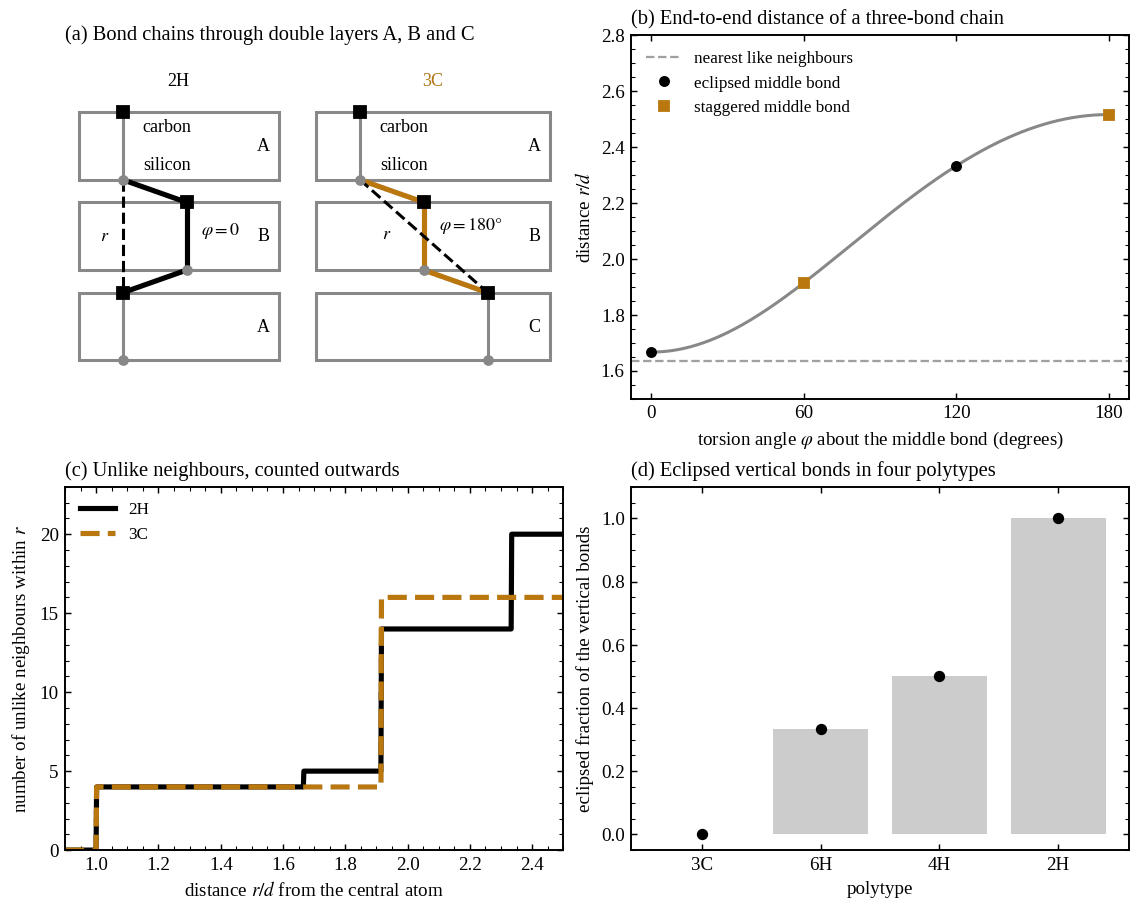

The authors conclude that silicon carbide loses stability from 3C to 2H because more of its bonds are eclipsed. The figure establishes the eclipsing, but not the loss of stability.

Panel (a) shows what stacking changes. Follow the thick three-bond chain in each crystal: in 2H it bends back beneath its starting atom, while in 3C it steps onward. Panel (b) turns that twist into a distance, in units of the bond length $d$. The leftmost point, the fully eclipsed chain, lies barely above the dashed line for the nearest like atoms. But the chain's ends are unlike, silicon and carbon. They carry opposite partial charges, so bringing them together also brings attraction. Whether eclipsing costs energy overall is therefore open.

Could panel (c) settle it by counting? Give each unlike neighbour a weight $d/r$, as for attraction between point charges. The small black step near 1.67 puts 2H ahead by $1/1.67 \approx 0.6$. Near 1.92, 3C gains three more neighbours than 2H, worth $3/1.92 \approx 1.6$, and takes the lead. Now weigh the last black step: the lead changes hands again. Like neighbours don't alter this comparison, since their shells match in both crystals throughout the plotted range. The answer depends on where one stops counting, so a short count can't rank the crystals.

Panel (d) adds how often vertical bonds are eclipsed, and it does offer a test. If each eclipsed bond carried one fixed energy cost, and nothing else mattered, the energy of 4H would divide the interval from 3C to 2H just as its bar does. The bars themselves contain no energies.

All four panels are pure geometry, for ideal crystals with equal bond lengths and perfect tetrahedral angles. I ask the authors for the total energy per Si–C pair of all four polytypes, calculated by one method, with atoms and cell free to relax. For a claim about stability at working temperatures, the vibrational free energies are needed too.